# Solution key: dispersion coefficients from the pull on a nucleus

## Problem

Two lithium atoms in their $^2S$ ground states form a triplet at long range. A density calculation gives the force $P$ that the three electrons of one atom exert on their own nucleus, counted positive towards the partner. The values below are made for this exercise and rounded. Each has an independent relative standard error $s=$ 0.002, rounding included. Hartree atomic units are used throughout.

| Reading | $R$ | $P$ |
|---|---|---|
| 1 | 30 | 4.165 × 10⁻⁷ |
| 2 | 60 | 3.049 × 10⁻⁹ |
| 3 | 40 | 5.361 × 10⁻⁸ |

(a) Relate $P$ to the coefficients in $E(R)=E_\infty-C_6/R^6-C_8/R^8$.
(b) Find $C_6$ and $C_8$ from readings 1 and 2, with their errors.
(c) Test the result on reading 3.

**Premises.** The nuclei are fixed, the Coulomb interaction is unretarded and relativistic terms are dropped. Overlap and exchange between the atoms are dropped, so each electron belongs to one atom. The interaction $V$ is treated to second order, and terms in $P$ beyond $R^{-9}$ are dropped.

## (a) The pull and the energy

Put nucleus A at the origin and nucleus B at $z=R$. Let $\phi_B$ be the potential of all charges of B, and let $Z=3$. Moving A towards B shortens $R$, so the Hellmann-Feynman force on nucleus A towards B is

$$\frac{dE}{dR}=P-Z\langle\partial_z\phi_B(0)\rangle,\qquad P=Z\Big\langle\sum_{i\in A}\frac{z_i}{r_i^3}\Big\rangle .$$

**Field of the partner.** The coupling of a $2^l$-pole on A to a $2^m$-pole on B scales as $R^{-(l+m+1)}$, with $l,m\ge1$ for neutral atoms. The first-order wavefunction has both atoms excited, so the density of B is unchanged in first order. In second order two couplings act, with poles $m$ and $m'$ on B. They share the same $l$ on A, because A is in an S state. The density change of B then scales as $R^{-(2l+m+m'+2)}$, and its part of rank $L$ needs $L\le m+m'$ and $m+m'+L$ even.

- The dipole ($L=1$) starts at $R^{-7}$, from $l=1$ and $\{m,m'\}=\{1,2\}$. Its field at A starts at $R^{-10}$.
- The quadrupole ($L=2$) starts at $R^{-6}$. Its field at A also starts at $R^{-10}$.
- Ranks $L\ge3$ give fields of still higher order. Rank 0 gives none, since B is neutral.

Hence, through $R^{-9}$,

$$P=\frac{6C_6}{R^7}+\frac{8C_8}{R^9}.$$

The leading attraction is the pull of each nucleus by its own electron cloud.

**Origin of the distortion.** In a stationary state the mean force on the electrons of A vanishes, so B must pull them with the force $P=\langle\sum_i\partial_z\phi_B(\mathbf r_i)\rangle$. Expand $\phi_B$ about nucleus A. The term linear in $\mathbf r_i$, taken with the dipole of B, equals $\partial V_{dd}/\partial R=-3V_{dd}/R$, where $V_{dd}\propto R^{-3}$ is the dipole-dipole coupling. Scaling $V_{dd}$ by $\lambda$ gives the energy $-\lambda^2C_6/R^6$. Its derivative at $\lambda=1$ is $\langle V_{dd}\rangle=-2C_6/R^6$, so

$$P=-\frac{3\langle V_{dd}\rangle}{R}=\frac{6C_6}{R^7}$$

in leading order. The correlated dipoles thus draw the cloud of A towards B, and the cloud draws its nucleus.

## (b) Inversion and errors

With $y_i=R_i^7P_i$ and $u_i=R_i^{-2}$ the relation is linear, $y_i=6C_6+8C_8u_i$. With $\Delta=u_1-u_2$,

$$C_6=\frac{u_1y_2-u_2y_1}{6\Delta},\qquad C_8=\frac{y_1-y_2}{8\Delta}.$$

The distances carry no error, so $\sigma(y_i)=s\,y_i$. Independent errors add in squares, each weighted by its coefficient:

$$\sigma(C_6)=\frac{s\sqrt{u_1^2y_2^2+u_2^2y_1^2}}{6\Delta},\qquad \sigma(C_8)=\frac{s\sqrt{y_1^2+y_2^2}}{8\Delta}.$$

Both coefficients use the same readings, so their errors are correlated:

$$\rho=-\frac{u_1y_2^2+u_2y_1^2}{\sqrt{(u_1^2y_2^2+u_2^2y_1^2)(y_1^2+y_2^2)}}.$$

The readings give $y_1=$ 9109 and $y_2=$ 8535, and from these:

| Coefficient | Value | Standard error |
|---|---|---|
| $C_6$ / $E_h a_0^6$ | 1391 | 3.9 |
| $C_8$ / $E_h a_0^8$ | 8.60 × 10⁴ | 3700 |

The correlation is $\rho=$ −0.85. The relative error is 0.28 % for $C_6$ and 4.4 % for $C_8$. The latter is larger because $C_8$ rests on the difference of two similar numbers.

## (c) Test on reading 3

The predicted value is $y_3^{\rm p}=6C_6+8C_8u_3=w\,y_1+(1-w)\,y_2$, with $w=(u_3-u_2)/\Delta$. Written in the readings, it includes the correlation of the coefficients. The difference from the reading has the standard error

$$\sigma(y_3-y_3^{\rm p})=s\sqrt{y_3^2+w^2y_1^2+(1-w)^2y_2^2}.$$

The difference is 9.2 and its standard error is 22. Reading 3 therefore agrees with the two-term law within one standard error.

The difference of reading 3 from the two-term law is compared here with the standard error of such a difference for one further reading at distance $R$. The law is fixed by readings 1 and 2, $s=$ 0.002 is held fixed, and the further reading's own error is taken as $s$ times the predicted value. The point lies above the zero line and clearly between the two error curves.

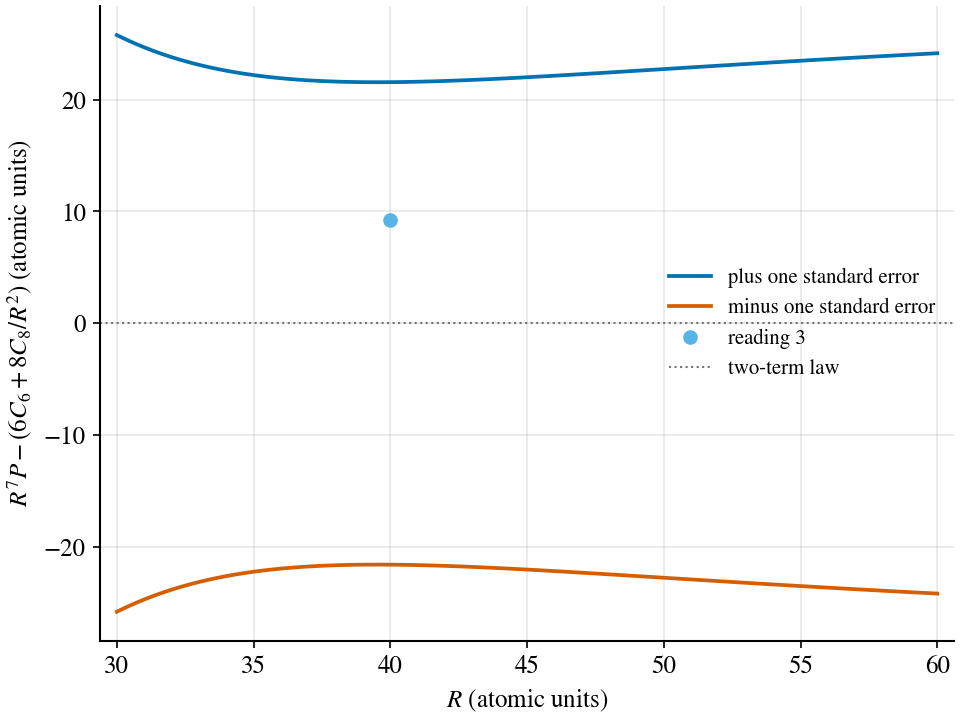

